Dear colleague,

With responding states at the oxide/barrier interface, the subthreshold swing of your Al₂O₃/AlN/GaN transistor is

$$S=\frac{kT}{q}\ln 10\left[\left(1+\frac{C_{it}}{C_d}\right)\left(1+\frac{C_s}{C_b}\right)+\frac{C_s}{C_d}\right],\tag{1}$$

where $C_d$, $C_b$, $C_{it}$ and $C_s$ are the capacitances per unit area of the oxide, the barrier, the interface states and the channel side. Under the premises below, this follows from Gauss's law for the mean potentials and, independently, from the statistics of the electron numbers.

## The stack and the conventions

From the top, the layers are the gate metal, the Al₂O₃ (thickness $t_d$, permittivity $\varepsilon_d$), the AlN barrier ($t_b$, $\varepsilon_b$), the undoped GaN channel ($t_s$, $\varepsilon_s$) and the AlN buffer ($t_u$, $\varepsilon_b$). Plane 1 is the oxide/barrier interface, which carries the states. Plane 2 is the top of the channel, where the channel electrons form a sheet of density $n$. I take the fields to depend on depth alone, measure the gate voltage $V_G$ from the source, and write $q$ for the positive elementary charge and $kT$ for the thermal energy.

The two upper layers have $C_d=\varepsilon_d/t_d$ and $C_b=\varepsilon_b/t_b$. The capacitance $C_s$ connects plane 2 to the nearest conductor below it, which is held at the source potential. For a thin channel on an AlN buffer I distinguish two boundary conditions:

- **Case A.** A conducting sheet tied to the source lies at the GaN/buffer interface, so $C_s=\varepsilon_s/t_s$.
- **Case B.** The charge at that interface is fixed and the conductor lies beneath the buffer, so $1/C_s=t_s/\varepsilon_s+t_u/\varepsilon_b$.

The polarisation charges and the permittivities are independent of $V_G$, and the interiors of the layers hold no charge that changes with bias.

I call a state *responding* if it exchanges electrons with the channel fast enough to stay in equilibrium with the source Fermi level $E_F$ during your sweep. These states are independent levels with Fermi occupation $f$ and density $D_{it}(E)$ per unit area and energy. The channel electrons are nondegenerate. Two abbreviations will appear in both routes:

$$C_{it}=\frac{q^2}{kT}\int D_{it}(E)\,f(1-f)\,dE,\qquad C_n=\frac{q^2n}{kT}.\tag{2}$$

Since $f(1-f)=-kT\,\partial f/\partial E$, a constant $D_{it}$ gives $C_{it}=q^2D_{it}$. For a varying $D_{it}$, the capacitance $C_{it}$ and the swing belong to the bias at which they are evaluated.

The drain voltage is small compared with $kT/q$, and the mobility is independent of $V_G$. The drain current $I_D$ is then proportional to $n$, and

$$S\equiv\frac{dV_G}{d\log_{10}I_D}=m\,\frac{kT}{q}\ln 10,\qquad \frac1m\equiv\frac{kT}{q}\,\frac{d\ln n}{dV_G}.\tag{3}$$

Each route has to deliver the factor $m$.

## First route: Gauss's law for the mean potentials

Let $\psi_1$ and $\psi_2$ be the electrostatic potentials of the two planes. Up to constants, the downward displacement is $C_d(V_G-\psi_1)$ in the oxide, $C_b(\psi_1-\psi_2)$ in the barrier and $C_s\psi_2$ below the electron sheet. At each plane it jumps by the sheet charge there:

$$\begin{aligned}C_b(\psi_1-\psi_2)-C_d(V_G-\psi_1)&=\sigma_1-q\,n_t,\\ C_s\psi_2-C_b(\psi_1-\psi_2)&=\sigma_2-q\,n.\end{aligned}\tag{4}$$

Here $n_t$ is the sheet density of electrons in responding states. The constants $\sigma_1$ and $\sigma_2$ collect the fixed charges, polarisation included, and the offsets due to work functions and band alignments.

A potential $\psi$ lowers an electron level by $q\psi$. With $E$ the level energy at $\psi_1=0$ and $n_0$ a constant, the two populations are

$$n_t=\int\frac{D_{it}(E)\,dE}{1+e^{(E-q\psi_1-E_F)/kT}},\qquad n=n_0\,e^{q\psi_2/kT}.$$

Differentiation gives $q\,dn_t=C_{it}\,d\psi_1$ and $q\,dn=C_n\,d\psi_2$, with the coefficients of Eq. (2). The exponential form of $n$ also turns Eq. (3) into $m=dV_G/d\psi_2$.

Now change the gate voltage by $dV_G$. The constants $\sigma_1$ and $\sigma_2$ drop out, so at given $C_{it}$ and $C_n$ the polarisation charges do not enter the swing. The second line of Eq. (4) becomes

$$C_b\,(d\psi_1-d\psi_2)=(C_s+C_n)\,d\psi_2,$$

and hence

$$d\psi_1=\left(1+\frac{C_s+C_n}{C_b}\right)d\psi_2.\tag{5}$$

The potential at the states thus moves further than that of the channel, because the barrier has to carry the extra displacement that ends on or below plane 2. The first line of Eq. (4) becomes

$$C_d\,(dV_G-d\psi_1)=C_{it}\,d\psi_1+(C_s+C_n)\,d\psi_2,$$

which says that the added gate charge balances the charge added to the states and to everything beneath the barrier. Solving for the gate voltage gives

$$dV_G=\left(1+\frac{C_{it}}{C_d}\right)d\psi_1+\frac{C_s+C_n}{C_d}\,d\psi_2.$$

Insert Eq. (5), divide by $d\psi_2$ and separate the terms in $C_n$:

$$m=m_0+\gamma\,C_n,\tag{6}$$

$$m_0=\left(1+\frac{C_{it}}{C_d}\right)\left(1+\frac{C_s}{C_b}\right)+\frac{C_s}{C_d},\qquad \gamma=\frac1{C_d}+\frac1{C_b}+\frac{C_{it}}{C_dC_b}.$$

I define the subthreshold regime by $\gamma C_n\ll m_0$. Because $m_0=1+C_{it}/C_d+\gamma C_s$ exceeds $\gamma C_s$, the condition $C_n\ll C_s$ is sufficient. In this regime $m=m_0$, and Eq. (3) gives Eq. (1).

## Second route: fluctuations of the electron numbers

Take a patch of area $A$ with $N_1$ electrons in the states and $N_2$ in the channel, both exchanging electrons with the source. This route finds the probability of each pair $(N_1,N_2)$ and obtains the gate response from the covariances, without solving Eq. (4).

**The electrostatic energy.** Measure depth from the gate by $u=\int dz/\varepsilon$, and put

$$a=\frac1{C_d},\qquad b=\frac1{C_b},\qquad s=\frac1{C_s},\qquad \ell=a+b+s.$$

Plane 1 lies at $u=a$, plane 2 at $u=a+b$ and the lower conductor at $u=\ell$. In this coordinate the potential is linear wherever there is no charge. The gate alone therefore produces $V_G\,w(u)$ with $w=1-u/\ell$. A unit sheet charge at $u'$ between grounded conductors produces

$$G(u,u')=\frac{u_<\,(\ell-u_>)}{\ell},$$

where $u_<$ and $u_>$ are the smaller and the larger of $u$ and $u'$. This function vanishes on both conductors, and its slope falls by one at the sheet. On the two planes,

$$w_1=\frac{b+s}{\ell},\quad w_2=\frac{s}{\ell},\quad G_{11}=\frac{a(b+s)}{\ell},\quad G_{12}=\frac{as}{\ell},\quad G_{22}=\frac{(a+b)s}{\ell}.$$

Multiplying out gives two identities:

$$w_2G_{11}=w_1G_{12},\qquad \det G=G_{11}G_{22}-G_{12}^2=\frac{abs}{\ell}.\tag{7}$$

Bring the electrons in gradually, spreading each over its plane, at a cost of $-q$ times the potential already present. With the voltage supplies counted in the energy, the pair $(N_1,N_2)$ has a probability proportional to $e^{-\Phi/kT}$, where

$$\Phi=\sum_j\left[F_j(N_j)-E_FN_j-qV_Gw_jN_j\right]+\frac{q^2}{2A}\sum_{j,k}G_{jk}N_jN_k.\tag{8}$$

Here $F_j(N_j)$ is the free energy of $N_j$ noninteracting electrons in the levels of plane $j$. The potential of the fixed charges is included in those levels.

**Response as a covariance.** The gate voltage enters $\Phi$ linearly. Differentiating the normalised average $\langle N_2\rangle$ therefore gives

$$\frac{d\langle N_2\rangle}{dV_G}=\frac{q}{kT}\left[w_1\,\mathrm{cov}(N_1,N_2)+w_2\,\mathrm{var}(N_2)\right].\tag{9}$$

**The covariances.** For a noninteracting population, $F_j'$ is its chemical potential, and the derivative of its mean number with respect to that potential is $v_j/kT$. Here $v_j=\sum f(1-f)$ is the variance summed over its independent levels. It follows that $F_j''=kT/v_j$. For the interface states Eq. (2) gives $v_1=AkT\,C_{it}/q^2$. In the channel $f\ll1$, so $v_2=\langle N_2\rangle=AkT\,C_n/q^2$. The matrix of second derivatives of $\Phi$ is thus $(q^2/A)M$, with

$$M=\begin{pmatrix}1/C_{it}+G_{11}&G_{12}\\ G_{12}&1/C_n+G_{22}\end{pmatrix}.$$

By Eq. (7) this matrix is positive definite, so $\Phi$ has a single minimum. At fixed densities $\Phi$ is proportional to $A$, and for $A\to\infty$ the distribution becomes a Gaussian about that minimum, with covariance matrix $(AkT/q^2)M^{-1}$. Its off-diagonal element is negative: an excess of channel electrons goes with a deficit of trapped ones, which reduces the response in Eq. (9).

**The swing.** Divide Eq. (9) by $\langle N_2\rangle$ and use the definition (3):

$$\frac1m=\frac{(M^{-1}w)_2}{C_n}=\frac{(1/C_{it}+G_{11})\,w_2-G_{12}\,w_1}{C_n\det M}.$$

The first identity of Eq. (7) reduces the numerator to $w_2/C_{it}$. Expanding the determinant then gives

$$m=\frac{1+C_{it}G_{11}+C_nG_{22}+C_{it}C_n\det G}{w_2}.\tag{10}$$

With the values of $G$ and $w_2$ inserted,

$$m=\frac{a+b+s}{s}+C_{it}\,\frac{a(b+s)}{s}+C_n\,(a+b+ab\,C_{it}).$$

The first term is $1+C_s/C_b+C_s/C_d$ and the second is $(C_{it}/C_d)(1+C_s/C_b)$, so their sum is $m_0$. The third is $\gamma C_n$. We have recovered Eq. (6), including its term in the channel charge, and with it Eq. (1) in the subthreshold regime.

## What each route assumes

**Both routes** use a one-dimensional stack with linear dielectrics, fixed polarisation charges and a lower conductor at constant potential. Both place nondegenerate electrons on plane 2, take the current proportional to their number, and pass to Eq. (1) through $\gamma C_n\ll m_0$. Their agreement checks the algebra and leaves these shared premises to be established for your device.

**The first route** assumes that each plane has one mean potential and that the trapped density is a function of $\psi_1$. The Fermi form of that function served to evaluate its slope, and any other law $n_t(\psi_1)$ gives Eq. (1) with $C_{it}=q\,dn_t/d\psi_1$. States that keep their charge during the sweep belong to $\sigma_1$. They do not contribute to $C_{it}$, so the swing counts the responding states and sets no upper bound on the total.

The first route also shows why the reservoir has to be specified. If the states follow the Fermi level of the gate, their charge obeys $q\,dn_t=C_{it}(d\psi_1-dV_G)$. For $C_n\to0$ the first line of Eq. (4) then gives $(C_d+C_{it})(dV_G-d\psi_1)=C_s\,d\psi_2$, and with Eq. (5)

$$m_{\text{gate}}=1+\frac{C_s}{C_b}+\frac{C_s}{C_d+C_{it}}.$$

Such states lower the swing, whereas those fed from the channel raise it.

**The second route** assumes thermal equilibrium of both populations with one reservoir, since Eq. (9) rests on the weight $e^{-\Phi/kT}$. It further assumes independent levels, an interaction that depends on the totals $N_1$ and $N_2$, and a large area. In return it identifies $C_{it}$ with the variance of the trapped charge before the interaction is switched on.

The second route also lets us relax the sheet premise. For $C_n\to0$, Eq. (10) reads $1/m=w_2/(1+C_{it}G_{11})$, and $G_{11}$ does not depend on where the channel electrons sit. For electrons at a depth $z$ below plane 2, the factor $w_2$ becomes $w_2(1-C_sz/\varepsilon_s)$. In a dilute Boltzmann distribution the densities of the slices add, so $1/m$ is averaged with the electron density as weight. With $\bar z$ the mean depth,

$$m=\frac{m_0}{1-C_s\bar z/\varepsilon_s}.\tag{11}$$

The sheet premise therefore amounts to $C_s\bar z/\varepsilon_s\ll1$.

## The thick channel and your thin one

Dividing $m_0$ by its first factor gives

$$\frac{m_0}{1+C_{it}/C_d}=1+\frac{C_s}{C_b}+\frac{C_s}{C_d+C_{it}}.$$

In both cases $C_s\le\varepsilon_s/t_s$, so $C_s$ tends to zero as the undoped channel is made thick. When $C_s\ll C_b$ and $C_s\ll C_d+C_{it}$, and the sheet premise holds, Eq. (1) reduces to

$$S=\frac{kT}{q}\ln 10\left(1+\frac{C_{it}}{C_d}\right).\tag{12}$$

The barrier has dropped out because, by Eq. (5), its two faces now move together.

For your channel of 150 nm at 300 K, I use a model stack with an assumed oxide thickness of 10 nm, an assumed relative oxide permittivity of 9, an assumed barrier of 4 nm and, in case B, an assumed buffer of 1000 nm. With the $c$ axis normal to the layers, the compiled static relative permittivities are 9.21 for AlN (Feneberg 2013) and 10.4 for GaN (Ioffe Institute). All the results below are those of this model.

The capacitances are $C_d=$ 797 nF/cm² and $C_b=$ 2040 nF/cm², with $C_s=$ 61.4 nF/cm² in case A and 7.20 nF/cm² in case B. For assumed constant densities of states, the swings in mV per decade are:

| $D_{it}$ (cm⁻² eV⁻¹) | Eq. (1), case A | Eq. (1), case B | Eq. (12) |
|---|---|---|---|
| 0 | 65.9 | 60.3 | 59.5 |
| 1.0 × 10¹² | 78.2 | 72.3 | 71.5 |
| 3.0 × 10¹² | 102.9 | 96.3 | 95.4 |
| 1.0 × 10¹³ | 189.2 | 180.4 | 179.2 |

In case A with $D_{it}=$ 3.0 × 10¹² cm⁻² eV⁻¹, the term $\gamma C_n$ adds less than 1 per cent to the swing for $n$ below 1.4 × 10⁹ cm⁻². An assumed mean electron depth of 2 nm raises the swing in case A by 1.4 per cent, according to Eq. (11).

How thick must the channel be before Eq. (12) can replace Eq. (1)? The plot shows the swing against $t_s$ for $D_{it}=$ 3.0 × 10¹² cm⁻² eV⁻¹ at 300 K, with the oxide, barrier and buffer of the model stack held fixed. In case A the excess over Eq. (12) falls as $1/t_s$ and is still 7.5 mV per decade at your 150 nm, whereas in case B the buffer keeps $C_s$ small at every thickness and the excess for your channel is only 0.9 mV per decade.

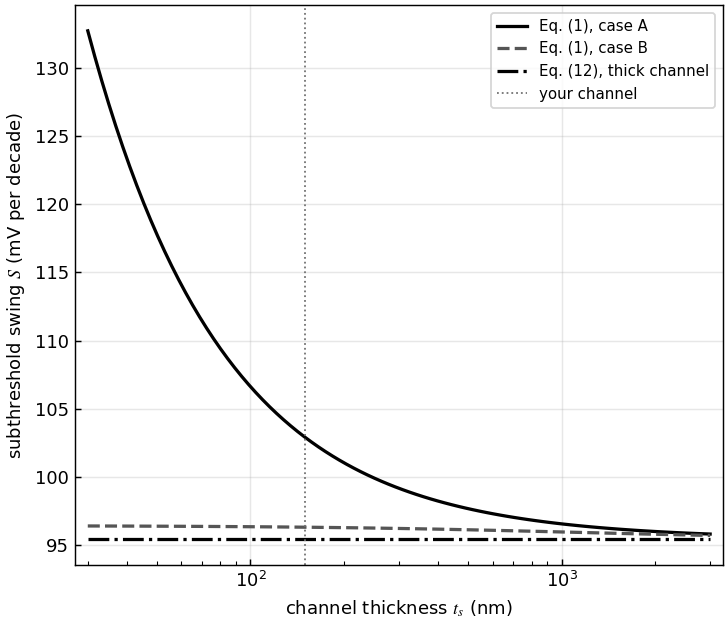

To extract the states from a measured swing, form $m_0=qS/(kT\ln10)$ and invert Eq. (1):

$$C_{it}=\frac{C_d\,m_0-C_s}{1+C_s/C_b}-C_d.\tag{13}$$

Applying Eq. (12) to the same reading returns the apparent value

$$C_d\,(m_0-1)=C_{it}\left(1+\frac{C_s}{C_b}\right)+C_s\left(1+\frac{C_d}{C_b}\right),$$

which exceeds $C_{it}$ for every positive $C_s$. A stack with no responding states would thus appear to have 5.3 × 10¹¹ cm⁻² eV⁻¹ in case A and 6.2 × 10¹⁰ cm⁻² eV⁻¹ in case B. If you read, say, 90 mV per decade, Eq. (13) gives $D_{it}=$ 1.95 × 10¹² cm⁻² eV⁻¹ in case A and 2.47 × 10¹² cm⁻² eV⁻¹ in case B, against 2.55 × 10¹² cm⁻² eV⁻¹ from Eq. (12). To turn your swing into a density of responding states, you therefore need the boundary condition beneath the channel as well as the oxide and barrier capacitances.